# Half-dissociation temperature of a Lewis acid–base adduct

## Reaction, conventions and premises

I want the temperature at which half of a gaseous Lewis acid A is bound to a base B in a 1:1 adduct,

$$\mathrm{A(g)} + \mathrm{B(g)} \rightleftharpoons \mathrm{AB(g)} .$$

For the reactor gas considered at the end, A is trimethylindium, $\mathrm{In(CH_3)_3}$, B is $\mathrm{NH_3}$, and AB is $\mathrm{(CH_3)_3In{\cdot}NH_3}$.

I count every reaction quantity in the direction of adduct formation, per mole of AB formed. $\Delta H^\circ$ and $\Delta S^\circ$ are the standard enthalpy and entropy of formation of the adduct from A and B. The standard pressure is $p^\circ = 1$ bar, and $R$ is the molar gas constant.

My premises are these.

1. The gas is an ideal mixture at uniform temperature $T$ and total pressure $P$, and the reaction above is at equilibrium.
2. The acid is present as A and AB, and the base as B and AB. There is no further reaction and no condensation. A carrier gas I may be present and is inert.
3. $\Delta H^\circ$ and $\Delta S^\circ$ are both negative and do not depend on temperature.
4. The base is in excess, in a sense that I make quantitative below.

The two parts of premise 3 about temperature are consistent with each other. Thermodynamics gives

$$\frac{d\Delta H^\circ}{dT} = \Delta C_p^\circ , \qquad \frac{d\Delta S^\circ}{dT} = \frac{\Delta C_p^\circ}{T},$$

so both quantities are constant when the heat-capacity change $\Delta C_p^\circ$ is zero.

For the pressures I define the totals

$$a = p_\mathrm{A} + p_\mathrm{AB}, \qquad b = p_\mathrm{B} + p_\mathrm{AB} .$$

Here $a$ counts all acid, free and bound, and $b$ counts all base, free and bound. I hold $a$ and $b$ fixed when I compare different temperatures. The bound fraction of the acid is

$$\theta = \frac{p_\mathrm{AB}}{p_\mathrm{A}+p_\mathrm{AB}} = \frac{p_\mathrm{AB}}{a} .$$

## Step 1: the equilibrium condition

At fixed $T$ and $P$ the Gibbs energy changes with the amounts $n_i$ as $dG = \sum_i \mu_i\,dn_i$. If the reaction advances by $d\xi$, then $dn_\mathrm{AB} = d\xi$ and $dn_\mathrm{A} = dn_\mathrm{B} = -d\xi$, while the carrier amount stays the same. Therefore

$$\left(\frac{\partial G}{\partial \xi}\right)_{T,P} = \mu_\mathrm{AB} - \mu_\mathrm{A} - \mu_\mathrm{B} .$$

At equilibrium $G$ is at its minimum, so this derivative vanishes.

For an ideal gas mixture each chemical potential is

$$\mu_i = \mu_i^\circ(T) + RT\ln\frac{p_i}{p^\circ} .$$

I insert this for the three species and collect the standard parts into $\Delta G^\circ = \mu_\mathrm{AB}^\circ - \mu_\mathrm{A}^\circ - \mu_\mathrm{B}^\circ$:

$$0 = \Delta G^\circ + RT \ln \frac{p_\mathrm{AB}/p^\circ}{(p_\mathrm{A}/p^\circ)(p_\mathrm{B}/p^\circ)} .$$

One factor $p^\circ$ survives in the argument of the logarithm, because two moles of gas become one. With the dimensionless equilibrium constant $K$ this reads

$$K(T) \equiv \frac{p_\mathrm{AB}\,p^\circ}{p_\mathrm{A}\,p_\mathrm{B}} = \exp\!\left(-\frac{\Delta G^\circ}{RT}\right).$$

Since $\Delta G^\circ = \Delta H^\circ - T\Delta S^\circ$,

$$\ln K(T) = -\frac{\Delta H^\circ}{RT} + \frac{\Delta S^\circ}{R} .$$

## Step 2: the bound fraction

The equilibrium constant fixes the ratio of bound to free acid:

$$\frac{p_\mathrm{AB}}{p_\mathrm{A}} = K\,\frac{p_\mathrm{B}}{p^\circ} .$$

I divide numerator and denominator of $\theta$ by $p_\mathrm{A}$ and obtain

$$\theta = \frac{K p_\mathrm{B}/p^\circ}{1 + K p_\mathrm{B}/p^\circ} .$$

This still contains the free-base pressure $p_\mathrm{B} = b - p_\mathrm{AB}$, which depends on $\theta$. Because $0 < p_\mathrm{AB} < a$, it lies in the interval

$$b - a < p_\mathrm{B} < b .$$

When $a \ll b$ both ends of the interval approach $b$. I then replace $p_\mathrm{B}$ by the constant $p = b$, which is the base partial pressure in the excess limit. With the abbreviation

$$\kappa(T) = K(T)\,\frac{p}{p^\circ}$$

the bound fraction becomes

$$\theta = \frac{\kappa}{1+\kappa} .$$

The replacement has an error that I can bound. For $a<b$, let $\theta_\mathrm{ex}$ be the fraction with the true $p_\mathrm{B}$, and $\kappa_\mathrm{ex} = K p_\mathrm{B}/p^\circ$. The interval for $p_\mathrm{B}$ gives

$$0 < \ln\kappa - \ln\kappa_\mathrm{ex} < \ln\frac{b}{b-a} .$$

Differentiating $\theta = \kappa/(1+\kappa)$ gives

$$\frac{d\theta}{d\ln\kappa} = \frac{\kappa}{(1+\kappa)^2} = \theta(1-\theta) \le \frac14 ,$$

and the mean value theorem then yields

$$0 < \theta - \theta_\mathrm{ex} < \frac14 \ln\frac{b}{b-a} .$$

The right-hand side tends to zero as $a/b \to 0$. This is the quantitative meaning of premise 4.

## Step 3: the half-dissociation temperature

Half of the acid is bound when $\theta = 1/2$. From $\theta = \kappa/(1+\kappa)$ this means $2\kappa = 1 + \kappa$, hence $\kappa = 1$ and $\ln\kappa = 0$. Written out at the temperature $T_{1/2}$,

$$-\frac{\Delta H^\circ}{R T_{1/2}} + \frac{\Delta S^\circ}{R} + \ln\frac{p}{p^\circ} = 0 .$$

I multiply by $R\,T_{1/2}$ and move the enthalpy to the other side:

$$T_{1/2}\left(\Delta S^\circ + R\ln\frac{p}{p^\circ}\right) = \Delta H^\circ .$$

Division by the bracket gives the result:

$$\boxed{\,T_{1/2} = \frac{\Delta H^\circ}{\Delta S^\circ + R\ln(p/p^\circ)}\,}$$

The total acid pressure $a$ has dropped out. In the excess limit, the half-dissociation temperature depends on the base pressure and on the two reaction quantities.

### Existence and uniqueness

The numerator is negative. A positive temperature therefore requires a negative denominator,

$$\Delta S^\circ + R\ln\frac{p}{p^\circ} < 0 \quad\Longleftrightarrow\quad p < p^\circ \exp\!\left(-\frac{\Delta S^\circ}{R}\right) .$$

Because $\Delta S^\circ < 0$, the pressure on the right is larger than $p^\circ$. The condition is thus met for every $p \le p^\circ$.

The solution is unique, because

$$\frac{d\ln\kappa}{dT} = \frac{\Delta H^\circ}{RT^2} < 0 .$$

So $\kappa$ falls steadily with temperature and passes the value 1 once. Below $T_{1/2}$ more than half of the acid is bound, and above it less than half.

### Thermodynamic reading of the denominator

The reaction entropy at the actual partial pressures is

$$\Delta S = \Delta S^\circ - R\ln\frac{p_\mathrm{AB}\,p^\circ}{p_\mathrm{A}\,p_\mathrm{B}} .$$

At half binding $p_\mathrm{AB} = p_\mathrm{A}$, and with $p_\mathrm{B} = p$ this becomes $\Delta S = \Delta S^\circ + R\ln(p/p^\circ)$. The denominator is therefore the entropy of binding one mole of base taken from the gas at pressure $p$, with A and AB at equal pressures. The boxed formula states that $\Delta H^\circ = T_{1/2}\,\Delta S$ there, which is the equilibrium condition $\Delta G = 0$.

### Independence of the standard pressure

Suppose I change the standard pressure from $p^\circ$ to $p'$. Each ideal-gas standard entropy changes by $-R\ln(p'/p^\circ)$. The reaction has one gas molecule fewer on the product side, so

$$\Delta S' = \Delta S^\circ + R\ln\frac{p'}{p^\circ} .$$

Then

$$\Delta S' + R\ln\frac{p}{p'} = \Delta S^\circ + R\ln\frac{p}{p^\circ} ,$$

and $\Delta H^\circ$ of an ideal gas reaction does not depend on pressure. $T_{1/2}$ is unchanged, provided that the entropy and the logarithm refer to the same standard pressure.

## Step 4: how the temperature moves with base pressure

I take the reciprocal of the boxed formula:

$$\frac{1}{T_{1/2}} = \frac{\Delta S^\circ}{\Delta H^\circ} + \frac{R}{\Delta H^\circ}\ln\frac{p}{p^\circ} .$$

The reciprocal temperature is linear in $\ln p$, with the negative slope $R/\Delta H^\circ$. Differentiating both sides with respect to $\ln p$ gives

$$-\frac{1}{T_{1/2}^2}\frac{dT_{1/2}}{d\ln p} = \frac{R}{\Delta H^\circ}
\quad\Longrightarrow\quad
\frac{dT_{1/2}}{d\ln p} = \frac{R\,T_{1/2}^2}{|\Delta H^\circ|} > 0 .$$

More base keeps the adduct together up to a higher temperature. At $p = p^\circ$ the logarithm vanishes and $T_{1/2} = \Delta H^\circ/\Delta S^\circ$. For $p < p^\circ$ the half-dissociation temperature lies below this value.

## Step 5: width of the dissociation range

I now express the whole curve $\theta(T)$ through $T_{1/2}$. Subtracting $\ln\kappa(T_{1/2}) = 0$ from $\ln\kappa(T)$ removes the entropy and the pressure:

$$\ln\kappa(T) = \frac{|\Delta H^\circ|}{R}\left(\frac1T - \frac{1}{T_{1/2}}\right) .$$

Because $\kappa = \theta/(1-\theta)$, the temperature $T_\theta$ belonging to a chosen bound fraction satisfies

$$\frac{1}{T_\theta} = \frac{1}{T_{1/2}} + \frac{R}{|\Delta H^\circ|}\ln\frac{\theta}{1-\theta} ,$$

provided that the right-hand side is positive. For $\theta = 9/10$ the logarithm is $\ln 9$, and for $\theta = 1/10$ it is $-\ln 9$.

The slope at the midpoint follows from the chain rule with $\theta(1-\theta) = 1/4$:

$$\left.\frac{d\theta}{dT}\right|_{T_{1/2}} = \frac14\,\frac{d\ln\kappa}{dT} = \frac{\Delta H^\circ}{4R\,T_{1/2}^2} .$$

A larger $|\Delta H^\circ|$ at the same $T_{1/2}$ makes the transition steeper.

## Step 6: the correction for a finite excess

The half-bound condition can also be solved without premise 4. At $\theta = 1/2$ the adduct pressure is $p_\mathrm{AB} = a/2$, so the free base has the pressure

$$p_\mathrm{B} = b - \frac a2 ,$$

which is positive if $a < 2b$. The condition $K p_\mathrm{B}/p^\circ = 1$ then gives

$$T_{1/2}^\mathrm{ex} = \frac{\Delta H^\circ}{\Delta S^\circ + R\ln\!\left[(b-a/2)/p^\circ\right]} ,$$

again with a negative denominator as the condition for a positive temperature. To compare it with the excess limit $p = b$, I subtract the reciprocals:

$$\frac{1}{T_{1/2}^\mathrm{ex}} - \frac{1}{T_{1/2}} = \frac{R}{\Delta H^\circ}\ln\!\left(1-\frac{a}{2b}\right) .$$

Both factors on the right are negative, so the difference is positive and $T_{1/2}^\mathrm{ex} < T_{1/2}$. Multiplying by $T_{1/2}T_{1/2}^\mathrm{ex}$ gives the shift

$$T_{1/2} - T_{1/2}^\mathrm{ex} = -\frac{R\,T_{1/2}\,T_{1/2}^\mathrm{ex}}{|\Delta H^\circ|}\ln\!\left(1-\frac{a}{2b}\right) .$$

The consumption of base by the adduct lowers the half-dissociation temperature, and the shift vanishes as $a/b \to 0$.

## Numerical illustration: trimethylindium with ammonia

I take a total $\mathrm{NH_3}$ partial pressure $b$ of 200 Torr and a total trimethylindium partial pressure $a$ of 0.1 Torr. For the adduct I use a model with an assumed $\Delta H^\circ$ of −70 kJ/mol and an assumed $\Delta S^\circ$ of −140 J/(mol K), referred to 1 bar. The temperatures below are results of this model.

The pressure enters first. With $p = b$,

- $\ln(p/p^\circ)$ = −1.322,
- $R\ln(p/p^\circ)$ = −10.99 J/(mol K),
- $\Delta S^\circ + R\ln(p/p^\circ)$ = −151.0 J/(mol K).

The denominator is negative, so a half-dissociation temperature exists. Dividing $\Delta H^\circ$ by it gives

$T_{1/2}$ = **463.6 K**.

With base at the standard pressure, the same model would give 500.0 K. The lower ammonia pressure reduces the half-dissociation temperature by 36.4 K.

The width follows from Step 5:

| Bound fraction of trimethylindium | Temperature (K) |
|---|---|
| 9/10 | 413.6 |
| 1/2 | 463.6 |
| 1/10 | 527.4 |

At the midpoint the bound fraction changes with temperature at a rate of −0.00979 per kelvin.

At 200 Torr of ammonia the adduct dissociates at lower temperatures than at 1 bar, and the curves of $\theta$ against $T$ cross one half at 463.6 K and 500.0 K. Both are drawn in the excess limit, with $\Delta H^\circ$ fixed at −70 kJ/mol and $\Delta S^\circ$ at −140 J/(mol K).

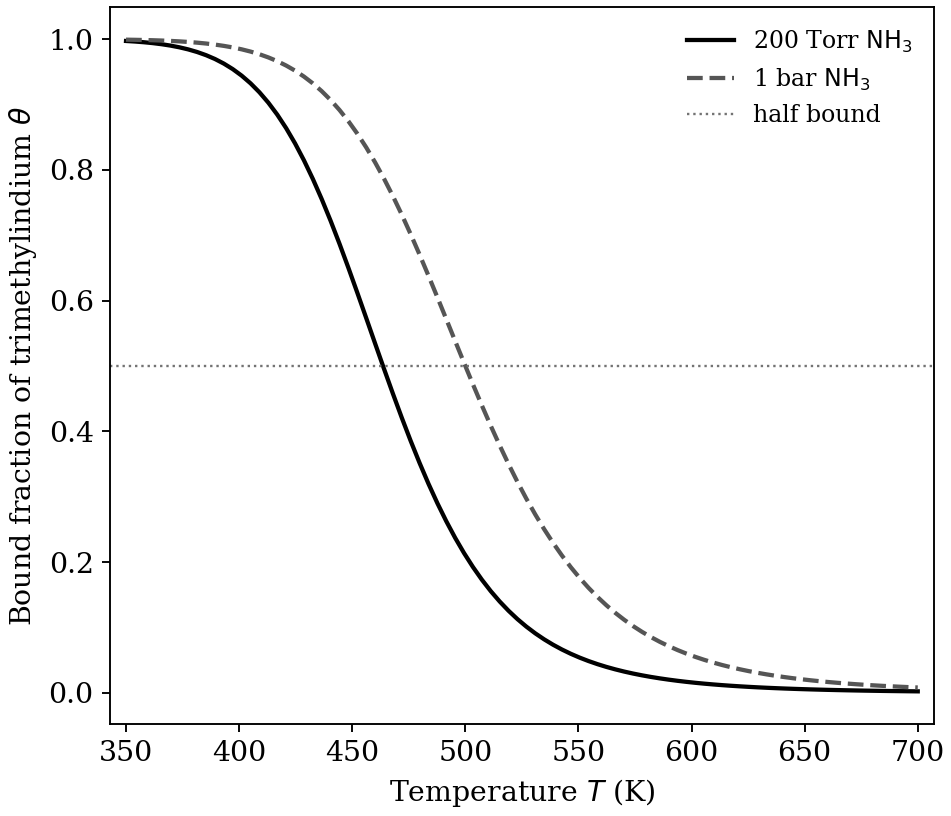

Finally I check the excess premise. The ratio $a/b$ is 5.00 × 10⁻⁴, and the formula of Step 6 gives a shift $T_{1/2} - T_{1/2}^\mathrm{ex}$ of 0.0064 K. This is less than one hundredth of a kelvin, so the excess limit and the finite-excess formula agree to that margin for the chosen pressures.